NOTES: WHICH KNOB MOVES THE SOFT MODE, NESTING OR COUPLING?

The model

I take a model metallic layer of the 2H-NbSe2 kind: a hexagonal lattice, one parabolic band with a circular Fermi contour of radius kF, and one phonon branch. The assumed parameters are a lattice constant a = 0.35 nm, a band mass m = 1.5 electron masses, kF = 4.0 nm⁻¹ and a bare phonon energy ħΩ = 20 meV, the same at every q. I follow q along Γ–M and leave out umklapp processes. All results below are the model's.

I assume that the coupling depends on q alone and peaks at Q = 2/3 of Γ–M:

|g_q|² = g₀² exp[−(q − Q)²/(2s²)], with assumed g₀ = 110 meV and s = 1.0 nm⁻¹.

Since Γ–M has the length 2π/(√3 a), Q = 4π/(3√3 a) = 6.91 nm⁻¹. The contour has 2kF = 8 nm⁻¹, so Q lies inside 2kF and away from it.

Conventions: T = 0, and χ₀ is positive in the static limit, counted per unit cell of area A with both spins:

χ₀(q,ω) = (1/Nc) Σ_kσ (f_k − f_k+q)/(ε_k+q − ε_k − ħω − i0⁺).

N = mA/(πħ²) is the density of states per cell for both spins, and Nc is the number of cells.

Two functions of the same contour

First the nesting function. At small ω the imaginary part keeps only pairs of states on the Fermi contour:

J(q) = lim Im χ₀/ω = (πħ/Nc) Σ_kσ δ(ε_k − E_F) δ(ε_k+q − E_F).

The first delta function puts k on the circle. The second demands cos φ = −q/(2kF), where φ is the angle between k and q. This has two solutions, each weighted by m/(ħ² kF q |sin φ|). Collecting factors,

J(q) = 2mN / [ħ q √(4kF² − q²)] for 0 < q < 2kF, and J = 0 for q > 2kF.

It diverges as q approaches 2kF from below, and also as q → 0.

Now the static real part. Substituting k → −k − q in the term with f_k+q makes it equal to the first, so

Re χ₀(q,0) = (A/π²)(2m/ħ²) P∫ k dk dφ / (q² + 2kq cos φ), with k < kF.

The angular integral is 2π/[q √(q² − 4k²)] for k < q/2. For k > q/2 its principal value is zero: with t = tan(φ/2) it becomes a multiple of P∫ dt/(t₀² − t²) over the whole line, whose antiderivative ln|(t₀ + t)/(t₀ − t)|/(2t₀) vanishes at both ends. Electrons with k > q/2 therefore contribute nothing in total. The radial integral stops at the smaller of kF and q/2, which gives

Re χ₀(q,0) = N for q ≤ 2kF,
Re χ₀(q,0) = N [1 − √(1 − (2kF/q)²)] for q > 2kF.

So J has a divergence where the static response has only the edge of a plateau.

From response to phonon frequency

Let x_q = b_q + b†_−q, with conjugate p_q. The bare lattice energy is Σ_q (ħΩ_q/4)(|x_q|² + |p_q|²). The electrons see the potential g_q x_q/√Nc and, if they follow the lattice adiabatically, lower the energy in second order by ½ Σ_q |g_q|² χ₀ |x_q|², where χ₀ now means the static value. The stiffness term changes, the kinetic term does not, and

ω_q² = Ω_q² − 2Ω_q |g_q|² χ₀(q)/ħ = Ω_q² (1 − Λ_q), Λ_q = 2|g_q|² χ₀(q)/(ħΩ_q).

If N is raised as a common factor, the lattice first becomes unstable where Λ_q is largest. Because χ₀ never exceeds N, a maximum of |g_q|²/Ω_q that lies at q ≤ 2kF is also the maximum of Λ_q. The nesting function does not enter.

Starting point: Λ_Q = 0.804, and the mode at Q has softened from 20 meV to 8.85 meV. At 2kF, where J diverges, the mode is still at 14.9 meV.

THE QUESTION

I change one parameter at a time and hold the others fixed. In which direction, and how far, do the instability vector and the frequency of the soft mode move?

Change 1. Add electrons: kF goes from 4.0 to 4.2 nm⁻¹

Reasoning. The new electrons fill a ring at k > Q/2. Such electrons contribute nothing to the static response at Q, and N does not depend on kF in a parabolic band in two dimensions. I predict no change in the vector and none in the frequency at Q. The nesting function must react: its divergence moves outward with 2kF, so J(Q) falls.

Calculation. The ring adds 0.0277 electrons per cell. The divergence of J moves by 0.400 nm⁻¹, and J(Q) drops by 15.6 percent, from the ratio of the two roots √(4kF² − Q²). The plateau still covers Q, so χ₀(Q) = N as before. The soft mode stays at Q and at 8.85 meV. The response is zero.

Change 2. Remove electrons until J(Q) diverges: kF → Q/2 from above

Reasoning. If the nesting function drove the instability, this would be the strongest change of all, because J(Q) grows without bound. But the ring that I remove again has k > Q/2. I predict no softening.

Calculation. The required radius is Q/2 = 3.45 nm⁻¹. In the limit J(Q) → ∞, while χ₀(Q) = N right up to and including 2kF = Q. The frequency is still 8.85 meV. An infinite change in the nesting function has produced no change in the calculated phonon frequency.

The two quantities are compatible. By the Kramers–Kronig relation the static response is (2/π) ∫ dω Im χ₀(q,ω)/ω over positive frequencies, and J is the integrand at the lower end alone.

Change 3. Remove more electrons: kF = 3.3 nm⁻¹

Reasoning. Now 2kF = 6.60 nm⁻¹ is smaller than Q. The electrons lost between this radius and Q/2 did contribute at Q, so χ₀(Q) falls and the mode at Q hardens. Just above 2kF the static response drops with infinite slope, while the coupling rises towards Q with finite slope. The drop wins near the edge, so I expect the vector to retreat from Q to 2kF, and the softest mode to be harder than before.

Calculation. At Q the response is χ₀ = 0.704 N, and the mode rises to 13.2 meV. To locate the maximum of Λ_q, I write r = √(1 − (2kF/q)²) and compare logarithmic slopes above 2kF:

coupling: (Q − q)/s²,
response: −(1 + 1/r)/q.

Between 2kF and Q, the product q(Q − q)/s² is at most its value at 2kF, 2.04, because 2kF exceeds Q/2. Over the same interval 1 + 1/r is at least its value at Q, 4.38. The second number is larger, so Λ_q falls all the way from 2kF to Q. Beyond Q both factors fall. Below 2kF the response is flat and the coupling rises. The maximum is therefore at 2kF itself.

The vector shifts by −0.310 nm⁻¹, or −4.48 percent of Q. The softest mode is at 9.66 meV instead of 8.85 meV. Here the instability vector does coincide with the divergence of J, but what pins it is the edge of the static plateau together with a coupling that still rises there.

Change 4. Make the band heavier: m grows by 10 percent at the original kF

Reasoning. N is proportional to m, so the plateau rises uniformly. Every coupled mode softens, and the vector stays at Q. Since ω is the root of a difference that is already reduced, the relative drop at Q is amplified:

δω/ω ≈ −(δm/m) Λ_Q/[2(1 − Λ_Q)].

This predicts a drop of 20.6 percent.

Calculation. Λ_Q becomes 0.885, and the mode falls from 8.85 to 6.79 meV, a drop of 23.3 percent. It exceeds the linear estimate because √(1 − Λ) is concave in m. The instability arrives at Λ_Q = 1, which needs a mass 1.24 times the original one. The nesting function grows as m², by 21 percent at every q inside 2kF, so its shape does not change.

Where does the soft mode go when the contour shrinks, and where when the band becomes heavier? The plot shows ħω_q for the original layer, for kF = 3.3 nm⁻¹ at the original mass, and for a mass 10 percent larger at the original kF, all with ħΩ = 20 meV, g₀ = 110 meV and s = 1.0 nm⁻¹. The heavier band deepens the minimum and leaves it at Q, whereas the smaller contour moves it inward to its own 2kF and makes it shallower.

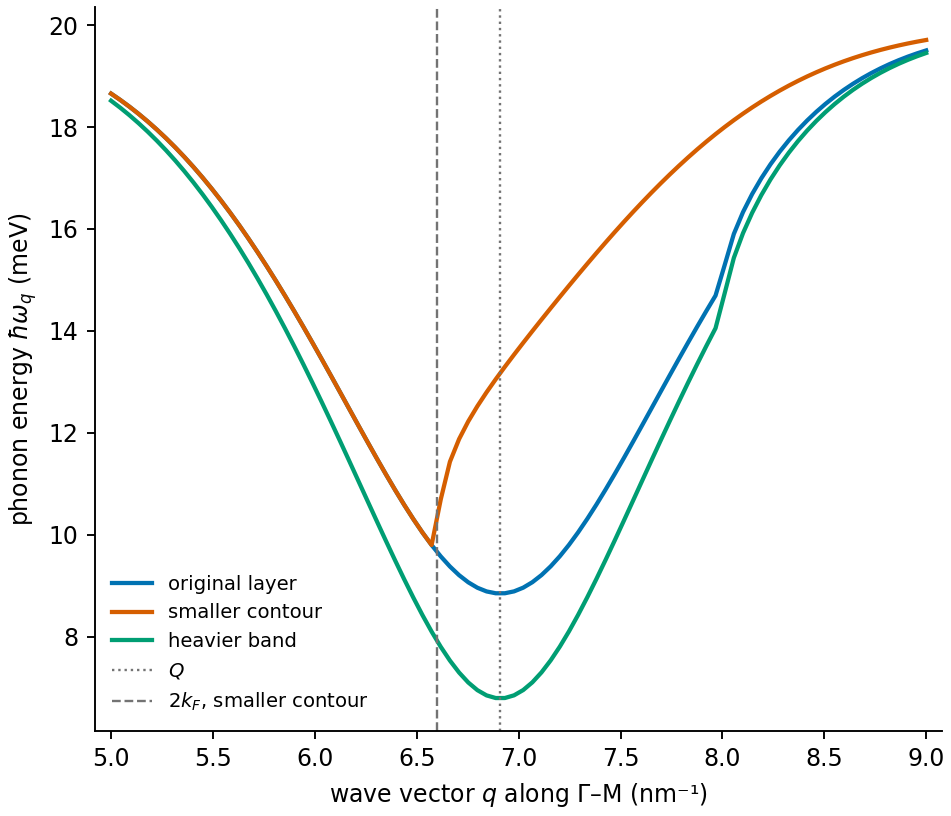

Change 5. Tilt the bare branch at the original kF and m

I replace the flat branch by Ω_q = Ω[1 + β(q − Q)] with β = 0.2 nm, and compare wave vectors within 2s of Q, where Ω_q is positive.

Reasoning. The bare lattice is now softer on the small-q side. The ratio |g_q|²/Ω_q gains there, so the instability vector moves inward, although neither the contour nor the coupling has changed. A Gaussian of width s yields to a logarithmic slope β by about βs². I predict a shift near −0.200 nm⁻¹.

Calculation. With δ = q − Q, the maximum of |g_q|²/Ω_q obeys

βδ² + δ + βs² = 0, hence δ = [−1 + √(1 − 4β²s²)]/(2β).

The other root lies outside the window. The result is δ = −0.209 nm⁻¹. The largest Λ_q rises from 0.804 to 0.821, so the mass factor needed for instability falls from 1.24 to 1.22. J has not changed at any q.

With a tilted branch, the first mode to reach zero and the softest mode before that must be kept apart. At the maximum of Λ_q the slope of ω_q² is 2Ω_q Ω_q′(1 − Λ_q), which is positive while Λ_q < 1. A softer mode therefore lies at a slightly smaller q. The slope vanishes at threshold, where Λ_q = 1.

What the changes add up to

1. More electrons: vector 0, frequency at Q 0, J(Q) down.
2. 2kF → Q from above: vector 0, frequency at Q 0, J(Q) → ∞.
3. 2kF below Q: vector inward to 2kF, softest mode harder, J(Q) zero.
4. Heavier band: vector 0, frequency at Q down, J up by one common factor.
5. Tilted branch: vector inward, threshold lower, J unchanged.

For this circular contour, as long as the maximum of |g_q|²/Ω_q lies at q ≤ 2kF, the density of states sets how close the lattice is to instability for a given coupling and bare branch, and that maximum sets the vector. The size of the contour enters once 2kF has dropped below the maximum.